# Buoyant wall layer of a low-Prandtl melt in a heated crucible

## Result

A vertical crucible wall of height $H$ is hotter than the melt core by $\Delta T$. The melt has kinematic viscosity $\nu$, thermal diffusivity $\kappa$ and volume expansion coefficient $\beta$; $g$ is the acceleration of gravity. With

$$\mathrm{Pr}=\frac{\nu}{\kappa},\qquad \mathrm{Ra}=\frac{g\beta\,\Delta T\,H^3}{\nu\kappa},\qquad \mathrm{Ra\,Pr}=\frac{g\beta\,\Delta T\,H^3}{\kappa^2},$$

a steady laminar wall layer with $\mathrm{Pr}\ll1$ and $\mathrm{Ra\,Pr}\gg1$ has the scales

$$u\sim\sqrt{g\beta\,\Delta T\,H},\qquad \delta\sim H(\mathrm{Ra\,Pr})^{-1/4},\qquad \mathrm{Nu}\sim(\mathrm{Ra\,Pr})^{1/4}.$$

Here $\mathrm{Nu}=\bar q H/(k\,\Delta T)$, where $\bar q$ is the heat flux averaged over the wall height and $k$ is the thermal conductivity of the melt. Exponential profiles of velocity and temperature, with widths in a constant ratio, give the prefactor:

$$\boxed{\mathrm{Nu}=\frac43\left(\frac29\right)^{1/4}(\mathrm{Ra\,Pr})^{1/4}}$$

## Problem

A graphite crucible holds a model melt that stands for molten germanium. Its four property values are assumed, so the answers belong to the model.

| Quantity | Value | Status |
|---|---|---|
| Height of heated wall, $H$ | 50 mm | given |
| Wall temperature minus core temperature, $\Delta T$ | 10 K | given |
| Acceleration of gravity, $g$ | 9.81 m/s² | given |
| Expansion coefficient, $\beta$ | 10⁻⁴ K⁻¹ | assumed |
| Kinematic viscosity, $\nu$ | 1.5 × 10⁻⁷ m²/s | assumed |
| Thermal diffusivity, $\kappa$ | 2 × 10⁻⁵ m²/s | assumed |
| Thermal conductivity, $k$ | 40 W/(m K) | assumed |

The wall is isothermal, impermeable and treated as plane. The core has a uniform, maintained temperature and is at rest apart from the weak inflow that feeds the layer. The layer starts with zero thickness at the bottom edge of the wall, and the free surface does not alter it below the height $H$. There is no crucible rotation and no magnetic field. Density varies in the buoyancy term alone (Boussinesq approximation).

Find, with the exponential profiles:

1. the peak velocity and the thermal thickness at the top of the wall;
2. the Nusselt number, the mean heat flux and the heat input per metre of wall width;
3. the upward volume flow per metre of width at the top, and the mean temperature excess that it carries;
4. the wall overheat that doubles the heat input at unchanged $H$ and melt properties.

## Answers

| Quantity | Value |
|---|---|
| Peak velocity at the top | 31.3 mm/s |
| Thermal thickness at the top | 9.79 mm |
| Nusselt number | 6.81 |
| Mean heat flux | 54.5 kW/m² |
| Heat input per metre of width | 2.72 kW/m |
| Volume flow per metre of width | 2.45 cm²/s |
| Flow-weighted temperature excess | 5.56 K |
| Overheat for doubled heat input | 17.4 K |

## Solution

### Step 1: which forces balance

Let $x$ point upward along the wall from its bottom edge and $y$ point from the wall into the melt. The velocity components are $u$ and $v$, and $\theta$ is the temperature excess over the core. The boundary-layer equations are

$$u_x+v_y=0,$$
$$uu_x+vu_y=g\beta\theta+\nu u_{yy},$$
$$u\theta_x+v\theta_y=\kappa\theta_{yy}.$$

In a thermal layer of thickness $\delta$, convection along the wall balances conduction across the layer, so $u/H\sim\kappa/\delta^2$. The ratio of inertia to viscous force in that layer is then

$$\frac{u^2/H}{\nu u/\delta^2}=\frac{u\delta^2}{\nu H}\sim\frac{\kappa}{\nu}=\frac1{\mathrm{Pr}}.$$

For $\mathrm{Pr}\ll1$ inertia therefore balances buoyancy: $u^2/H\sim g\beta\,\Delta T$. This gives the scales

$$U_0=\sqrt{g\beta\,\Delta T\,H},\qquad \delta_0=\sqrt{\frac{\kappa H}{U_0}}=H(\mathrm{Ra\,Pr})^{-1/4},$$

where the last form follows from $U_0H/\kappa=(\mathrm{Ra\,Pr})^{1/2}$.

Now measure $x$ in $H$, $y$ in $\delta_0$, $u$ in $U_0$, $v$ in $U_0\delta_0/H$ and $\theta$ in $\Delta T$. In the same symbols, now dimensionless, the equations become

$$uu_x+vu_y=\theta+\mathrm{Pr}\,u_{yy},\qquad u\theta_x+v\theta_y=\theta_{yy}.$$

Heat conduction along the wall would add a term with the coefficient $\kappa/(U_0H)=(\mathrm{Ra\,Pr})^{-1/2}$. Pressure differences across the layer are of order $\rho U_0^2(\delta_0/H)^2$, so their effect relative to buoyancy is also of order $(\mathrm{Ra\,Pr})^{-1/2}$. In the limit $\mathrm{Pr}\to0$, $\mathrm{Ra\,Pr}\to\infty$, no parameter remains in the thermal layer. The dimensionless wall flux averaged over the height is then a pure number, and $\mathrm{Nu}=C(\mathrm{Ra\,Pr})^{1/4}$ with constant $C$.

The no-slip condition is met in a thinner sublayer next to the wall. There viscosity balances inertia, $\nu/\delta_v^2\sim U_0/H$, so $\delta_v\sim\mathrm{Pr}^{1/2}\delta_0$. The wall shear force, of order $\rho\nu U_0/\delta_v$, is smaller than the buoyancy force on the layer, of order $\rho g\beta\,\Delta T\,\delta_0$, by the factor $\mathrm{Pr}^{1/2}$. The temperature drop across the sublayer is smaller than $\Delta T$ by the same factor. Both are dropped below, and $y=0$ then means the outer edge of the sublayer.

### Step 2: three conditions on the layer

At $y=0$ the normal velocity vanishes and $\theta=\Delta T$. The inviscid momentum equation for the velocity $u_w(x)$ at that edge is

$$u_w\frac{du_w}{dx}=g\beta\,\Delta T,\qquad u_w(0)=0,$$

and therefore

$$u_w=\sqrt{2g\beta\,\Delta T\,x}.$$

By continuity, $uu_x+vu_y=(u^2)_x+(uv)_y$, and the heat equation has the same structure. Integration over $y$, with $v=0$ at $y=0$ and with $u,\theta\to0$ far from the wall, gives

$$\frac{d}{dx}\int_0^\infty u^2\,dy=g\beta\int_0^\infty\theta\,dy,$$
$$\frac{d}{dx}\int_0^\infty u\theta\,dy=-\kappa\,\theta_y\big|_{y=0}.$$

### Step 3: profiles and their widths

The assumed profiles are

$$\theta=\Delta T\,e^{-y/\delta(x)},\qquad u=u_w(x)\,e^{-y/(r\delta(x))},$$

with a constant width ratio $r$. They satisfy the three conditions of Step 2, not the differential equations at each $y$. Their integrals are

$$\int_0^\infty u^2dy=\frac{r}{2}u_w^2\delta,\qquad \int_0^\infty\theta\,dy=\Delta T\,\delta,\qquad \int_0^\infty u\theta\,dy=\frac{r}{1+r}u_w\Delta T\,\delta.$$

Since $u_w^2=2g\beta\,\Delta T\,x$, the momentum condition reduces to

$$r\frac{d(x\delta)}{dx}=\delta,\qquad\text{so}\qquad \delta\propto x^{(1-r)/r}.$$

The heat condition is

$$\frac{r}{1+r}\frac{d(u_w\delta)}{dx}=\frac{\kappa}{\delta}.$$

For $\delta\propto x^m$ its left side varies as $x^{m-1/2}$ and its right side as $x^{-m}$. Hence $m=1/4$, and $(1-r)/r=1/4$ gives $r=4/5$.

With these values $r/(1+r)=4/9$ and $d(u_w\delta)/dx=\tfrac34u_w\delta/x$. The heat condition becomes $u_w\delta^2=3\kappa x$, or

$$\delta(x)=\left(\frac{9\kappa^2x}{2g\beta\,\Delta T}\right)^{1/4}.$$

### Step 4: heat transfer

The local wall flux is $k\,\Delta T/\delta(x)$. Because $\delta\propto x^{1/4}$, its average over the height is

$$\bar q=\frac{k\,\Delta T}{H}\int_0^H\frac{dx}{\delta(x)}=\frac43\frac{k\,\Delta T}{\delta(H)}.$$

Multiplication by $H/(k\,\Delta T)$ gives $\mathrm{Nu}=\tfrac43H/\delta(H)$. Insertion of $\delta(H)$ yields the boxed formula, with $C=\tfrac43(2/9)^{1/4}=$ 0.9155 for these profiles.

### Step 5: numbers

**Parameters.** The Prandtl number is $\nu/\kappa=$ 0.00750. The buoyant acceleration is $g\beta\,\Delta T=$ 0.00981 m/s², and thus

$\mathrm{Ra\,Pr}=g\beta\,\Delta T\,H^3/\kappa^2=$ 3070.

The terms dropped in Step 1 have the relative orders $\mathrm{Pr}^{1/2}=$ 0.087 and $(\mathrm{Ra\,Pr})^{-1/2}=$ 0.018. The density change that the Boussinesq approximation treats as small is $\beta\,\Delta T=$ 0.0010.

**Part 1.** The scales are $U_0=$ 22.1 mm/s and $\delta_0=$ 6.72 mm. With the factors from Steps 2 and 3,

- $u_w(H)=\sqrt2\,U_0=$ 31.3 mm/s;
- $\delta(H)=(9/2)^{1/4}\delta_0=$ 9.79 mm.

The viscous sublayer has the thickness scale $\mathrm{Pr}^{1/2}\delta_0=$ 0.58 mm.

The velocity falls off faster with distance from the wall than the temperature excess does: at $y=\delta(H)$ it is down to 0.29 of its value at $y=0$, the temperature excess to 0.37. The plot shows the two assumed profiles at the top of the wall, $x=H$, for $H=$ 50 mm, $\Delta T=$ 10 K and the melt properties of the table, with the viscous sublayer left out.

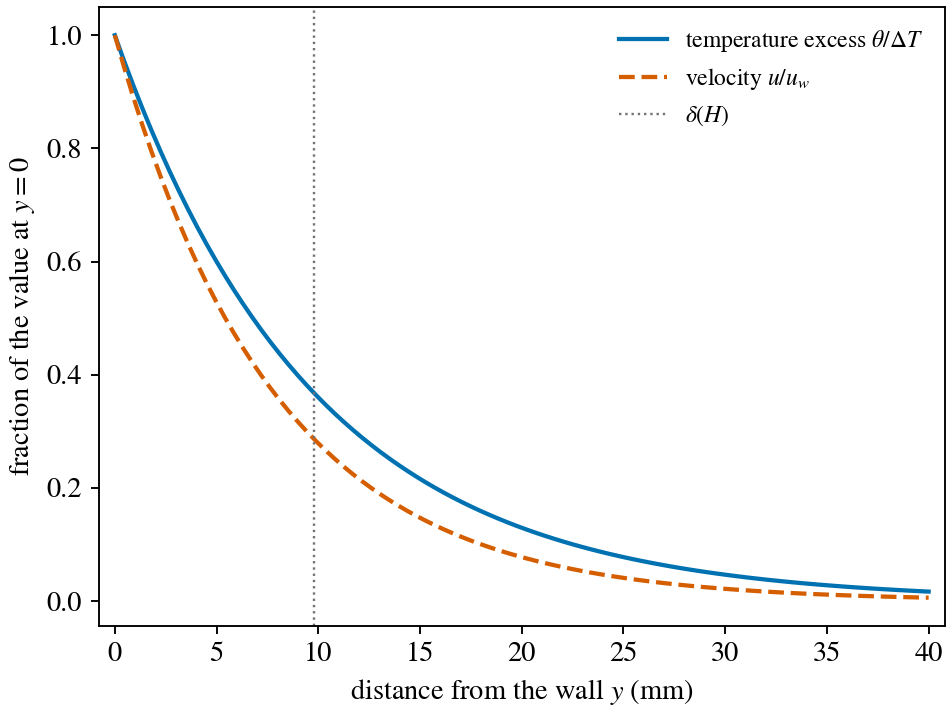

**Part 2.** The Nusselt number is $\mathrm{Nu}=\tfrac43H/\delta(H)=$ 6.81. The mean flux is

$\bar q=k\,\Delta T\,\mathrm{Nu}/H=$ 5.45 × 10⁴ W/m² $=$ 54.5 kW/m².

Per metre of wall width the heat input is $Q'=\bar qH=$ 2720 W/m.

**Part 3.** The upward volume flow per unit width at the top is

$$M=\int_0^\infty u\,dy=\frac45u_w(H)\,\delta(H).$$

Its value is 2.45 × 10⁻⁴ m²/s, or 2.45 cm²/s. The heat capacity per volume is $\rho c_p=k/\kappa=$ 2.00 × 10⁶ J/(m³ K). The heat carried through the top is

$$\rho c_p\int_0^\infty u\theta\,dy=\frac{k}{\kappa}\,\frac49\,u_w(H)\,\Delta T\,\delta(H).$$

This gives 2720 W/m, which equals the wall input $Q'$ of Part 2 and closes the heat balance. The flow-weighted temperature excess is

$$\frac{Q'}{\rho c_pM}=\frac{4/9}{4/5}\Delta T=\frac59\Delta T,$$

which is 5.56 K.

**Part 4.** At fixed $H$ and melt properties, $Q'=k\,\Delta T\,\mathrm{Nu}\propto\Delta T^{5/4}$. Doubling $Q'$ requires the overheat

$$\Delta T_2=2^{4/5}\Delta T,$$

which is 17.4 K. The wall must therefore be 7.41 K hotter than before, with the core held at its original temperature.